# Planar and isotropic surface barriers: a factor of two in the sputtering yield

**Conventions.** Let $E$ be the kinetic energy of a target atom just beneath the surface and $\theta$ the angle between its velocity and the outward normal. The internal outward flux, counted per incident ion, is

$$
\Phi(E,\theta)=\frac{K}{\pi}\,\frac{\cos\theta}{E^2},\qquad 0\le\theta<\frac{\pi}{2},
$$

so $\Phi\,dE\,d\Omega$ is the number of atoms that arrive at the surface plane in $dE\,d\Omega$ for each ion. The factor $\cos\theta$ is the projection of an isotropic velocity distribution onto the surface normal; it is already contained in $\Phi$ and is not applied again. Since $\int\cos\theta\,d\Omega=\pi$ over the outward hemisphere, the arrivals per unit energy are $K/E^2$, and $K$ has the dimension of energy.

Two barriers of the same height $U$ are compared.

- The **planar barrier** is a potential step that depends on the depth coordinate alone.
- The **isotropic barrier** removes the energy $U$ from every atom with $E>U$, leaves its direction unchanged, and stops all others.

An atom that is turned back is not counted a second time. The yield $Y$ is the number of atoms emitted per ion. Both barriers receive the same flux $\Phi$. Until a highest energy is introduced in Problem 5, the spectrum extends to $E\to\infty$.

## Problem 1. The fraction passed at one energy

Find the range of angles from which an atom of energy $E>U$ crosses the planar barrier, and the fraction $P(E)$ of the arriving flux that escapes.

**Solution.** The force of a planar step points along the normal, so the momentum parallel to the surface is conserved. The energy available for the climb is the part belonging to the normal motion, $E\cos^2\theta$. Escape therefore requires

$$
E\cos^2\theta>U,\qquad\text{or}\qquad \theta<\theta_c,\quad \cos\theta_c=\sqrt{U/E}.
$$

The arriving flux is weighted by $\cos\theta$, and $d\Omega=2\pi\sin\theta\,d\theta$ after integration over azimuth. Hence

$$
P(E)=\frac{\int_0^{\theta_c}\cos\theta\sin\theta\,d\theta}{\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta}
=\sin^2\theta_c=1-\frac{U}{E}.
$$

For $E\le U$ no angle satisfies the condition and $P=0$. The isotropic barrier has $P=1$ for all $E>U$. The two barriers thus share the threshold energy $U$, but at that threshold the planar fraction starts from zero while the isotropic fraction jumps to one.

## Problem 2. The total yields

Integrate over energy for both barriers. Then repeat the planar calculation with the energy integral done first, and identify the origin of the factor between the yields.

**Solution.** With $K/E^2$ arrivals per unit energy,

$$
Y_{\rm iso}=\int_U^\infty\frac{K}{E^2}\,dE=\frac{K}{U},
$$

$$
Y_{\rm pl}=\int_U^\infty\frac{K}{E^2}\left(1-\frac{U}{E}\right)dE
=\frac{K}{U}-\frac{K}{2U}=\frac{K}{2U}.
$$

The ratio is

$$
\frac{Y_{\rm pl}}{Y_{\rm iso}}=\frac12 .
$$

Now fix the direction first. At angle $\theta$ the planar barrier passes energies above $U/\cos^2\theta$. The energy integral at this angle is

$$
\int_{U/\cos^2\theta}^{\infty}\frac{dE}{E^2}=\frac{\cos^2\theta}{U},
$$

which is $\cos^2\theta$ times the isotropic value $1/U$. With $\mu=\cos\theta$ and the normalised flux weight $2\mu\,d\mu$,

$$
\frac{Y_{\rm pl}}{Y_{\rm iso}}=\int_0^1 2\mu\,\mu^2\,d\mu=\frac12 .
$$

The factor is therefore the flux-weighted mean of $\cos^2\theta$. Along the normal the barriers pass equal numbers of atoms; the planar yield is lost at oblique internal directions, where the threshold is raised to $U/\cos^2\theta$.

## Problem 3. The emitted atoms

Let $\varepsilon=E-U$ be the energy outside and $\theta'$ the exit angle from the normal. Find the emitted distribution for each barrier, and use it to check the planar yield.

**Solution.** For the planar barrier, conservation of parallel momentum gives

$$
E\sin^2\theta=\varepsilon\sin^2\theta'
\quad\Longrightarrow\quad
\sin^2\theta=\frac{\varepsilon}{\varepsilon+U}\,\sin^2\theta'.
$$

The exit direction is tilted away from the normal, and internal angles from $0$ to $\theta_c$ fill the exit range from $0$ to $\pi/2$. At fixed energy, differentiate this relation and divide by two:

$$
\cos\theta\sin\theta\,d\theta=\frac{\varepsilon}{\varepsilon+U}\cos\theta'\sin\theta'\,d\theta'.
$$

The azimuth is unchanged and $dE=d\varepsilon$. Conservation of the number of atoms then gives the emitted distribution per unit energy and solid angle,

$$
\Phi'_{\rm pl}(\varepsilon,\theta')=\frac{K}{\pi}\,\frac{\varepsilon}{(\varepsilon+U)^3}\cos\theta'.
$$

For the isotropic barrier $\theta'=\theta$, and

$$
\Phi'_{\rm iso}(\varepsilon,\theta')=\frac{K}{\pi}\,\frac{1}{(\varepsilon+U)^2}\cos\theta'.
$$

Integration of the planar result over the hemisphere and over energy gives

$$
Y_{\rm pl}=K\int_0^\infty\frac{\varepsilon\,d\varepsilon}{(\varepsilon+U)^3}=\frac{K}{2U},
$$

in agreement with Problem 2.

Both barriers emit with a cosine law, so within this model the shape of the angular distribution does not distinguish them. The energy spectrum does. The derivative of the planar spectrum is

$$
\frac{d}{d\varepsilon}\frac{\varepsilon}{(\varepsilon+U)^3}=\frac{U-2\varepsilon}{(\varepsilon+U)^4},
$$

so this spectrum rises from zero to a maximum at $\varepsilon=U/2$. The isotropic spectrum falls monotonically from its largest value at $\varepsilon=0$.

Integrating the emitted distributions over the exit hemisphere gives the two energy spectra, plotted here in units of $K/U^2$ against $\varepsilon/U$, with the same $K$ and $U$ for both barriers and no highest energy. The planar curve starts from zero and peaks at the marked energy $\varepsilon=U/2$, while the isotropic curve starts at its maximum. The gap between them is widest at low emitted energies and closes towards high ones.

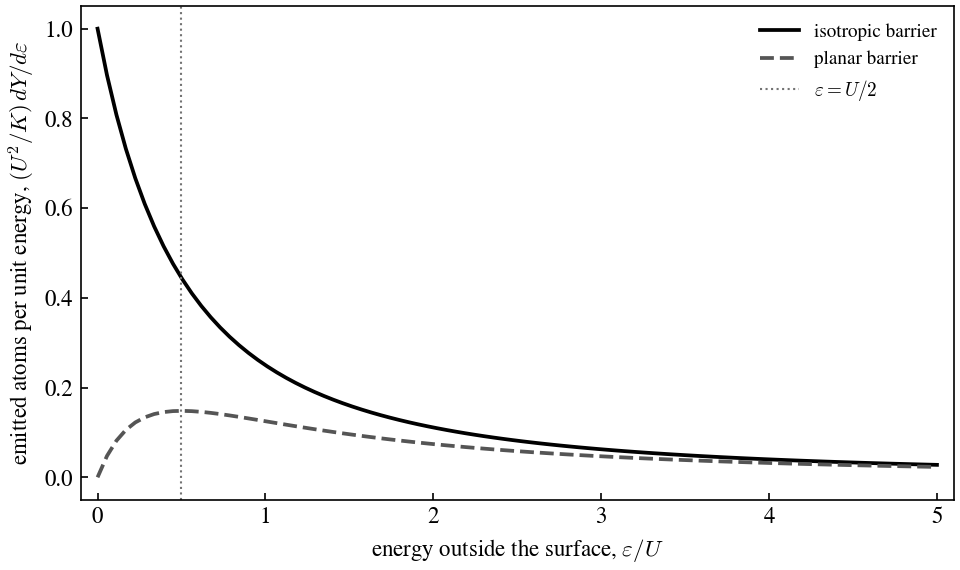

## Problem 4. Where the number two comes from

Replace the energy dependence $1/E^2$ by $1/E^n$ with $n>1$, and keep the factor $\cos\theta$. Find the ratio of the yields.

**Solution.** At angle $\theta$ the planar energy integral is

$$
\int_{U/\cos^2\theta}^{\infty}\frac{dE}{E^n}
=\frac{U^{1-n}}{n-1}\,\cos^{2n-2}\theta .
$$

The prefactor is the isotropic integral. The flux-weighted mean of the remaining factor is

$$
\frac{Y_{\rm pl}}{Y_{\rm iso}}=\int_0^1 2\mu\,\mu^{2n-2}\,d\mu=\frac1n .
$$

For a cosine flux, the factor between the barriers equals the exponent of the energy spectrum. The value two belongs to $n=2$. A steeper spectrum places a larger share of the atoms near the threshold, where $P(E)$ is small, and so lowers the ratio.

## Problem 5. A spectrum with a highest energy

Return to $n=2$, but let the flux end sharply at $E_m>U$. Find both yields and their ratio. Then find the isotropic barrier height $V$ that reproduces the yield of a planar barrier $U$ with the same $K$ and $E_m$.

**Solution.** The isotropic yield is

$$
Y_{\rm iso}=K\left(\frac1U-\frac1{E_m}\right)=\frac{K}{U}\left(1-\frac{U}{E_m}\right).
$$

For the planar barrier,

$$
\begin{aligned}
Y_{\rm pl}&=K\left[\frac1U-\frac1{E_m}-\frac U2\left(\frac1{U^2}-\frac1{E_m^2}\right)\right]\\
&=K\left[\frac1{2U}-\frac1{E_m}+\frac{U}{2E_m^2}\right]
=\frac{K}{2U}\left(1-\frac{U}{E_m}\right)^2 .
\end{aligned}
$$

Division gives

$$
\frac{Y_{\rm pl}}{Y_{\rm iso}}=\frac12\left(1-\frac{U}{E_m}\right).
$$

The ratio lies below one half for every finite $E_m$ and tends to one half as $E_m/U\to\infty$. The relative shift from one half is $U/E_m$.

The same integrals, stopped at an energy $E<E_m$, give the share of each yield that originates from internal energies below $E$:

$$
s_{\rm iso}(E)=\frac{1-U/E}{1-U/E_m},\qquad s_{\rm pl}(E)=s_{\rm iso}(E)^2 .
$$

Because $s_{\rm iso}<1$ for $E<E_m$, the planar yield draws a smaller share from the low energies.

For the equivalent isotropic barrier, set

$$
\frac1V-\frac1{E_m}=\frac1{2U}-\frac1{E_m}+\frac{U}{2E_m^2}.
$$

The terms $1/E_m$ cancel, and

$$
V=\frac{2U}{1+U^2/E_m^2}.
$$

This solution satisfies $V<E_m$, because that inequality is equivalent to $(E_m-U)^2>0$. For $E_m\to\infty$ the equivalent barrier is $2U$. At finite $E_m$ its relative shift from $2U$ begins at second order in $U/E_m$, whereas the shift of the yield ratio is of first order.

## Problem 6. Amorphous silicon under argon ions

An amorphous silicon target is struck by Ar$^+$ ions of energy $E_i=$ 500 eV. The model uses an assumed barrier $U=$ 4.7 eV and an assumed flux constant $K=$ 4.0 eV. The atomic masses are 28.085 amu for silicon and 39.948 amu for argon. Let the flux $\Phi$ end at the largest energy that an ion can transfer to a silicon atom at rest in one elastic collision. Find the yields for both barriers, their ratio, and the energies from which the emitted atoms come.

**Solution.** Let the ion have mass $m_1$ and speed $v$, and the silicon atom mass $m_2$. The centre of mass moves at $m_1v/(m_1+m_2)$. For a centre-of-mass scattering angle $\chi$, the struck atom leaves at the speed $2m_1v\sin(\chi/2)/(m_1+m_2)$. Its energy is largest at $\chi=\pi$, where

$$
E_m=\gamma E_i,\qquad \gamma=\frac{4m_1m_2}{(m_1+m_2)^2}.
$$

The masses give $\gamma=$ 0.970 and $E_m=$ 485 eV. Problem 5 then yields

- isotropic barrier: $Y_{\rm iso}=$ 0.843 atoms per ion;
- planar barrier: $Y_{\rm pl}=$ 0.417 atoms per ion;
- ratio: $Y_{\rm pl}/Y_{\rm iso}=$ 0.4952.

The ratio is below one half by the relative amount $U/E_m$, which is 0.97 percent. The constant $K$ cancels from the ratio, so the assumed value of $K$ affects the two yields but not the factor between them.

The table lists the escape cone, the passed fraction and the cumulative shares at selected internal energies.

| $E$ (eV) | $\theta_c$ (degrees) | $P(E)$, planar | $s_{\rm iso}(E)$ | $s_{\rm pl}(E)$ |
|---:|---:|---:|---:|---:|
| 5 | 14.2 | 0.060 | 0.061 | 0.004 |
| 10 | 46.7 | 0.530 | 0.535 | 0.286 |
| 20 | 61.0 | 0.765 | 0.772 | 0.597 |
| 50 | 72.1 | 0.906 | 0.915 | 0.837 |
| 100 | 77.5 | 0.953 | 0.962 | 0.926 |

The emitted spectrum of the planar model has its maximum at $U/2=$ 2.35 eV outside the surface.

An isotropic barrier gives the same yield as the planar one if its height is raised to $V=$ 9.399 eV. This is 0.88 meV below $2U$. A barrier height inferred from a yield at known $K$ and $E_m$ thus depends on the assumed barrier geometry: for this silicon model, the isotropic reading of the planar yield gives nearly twice the planar height.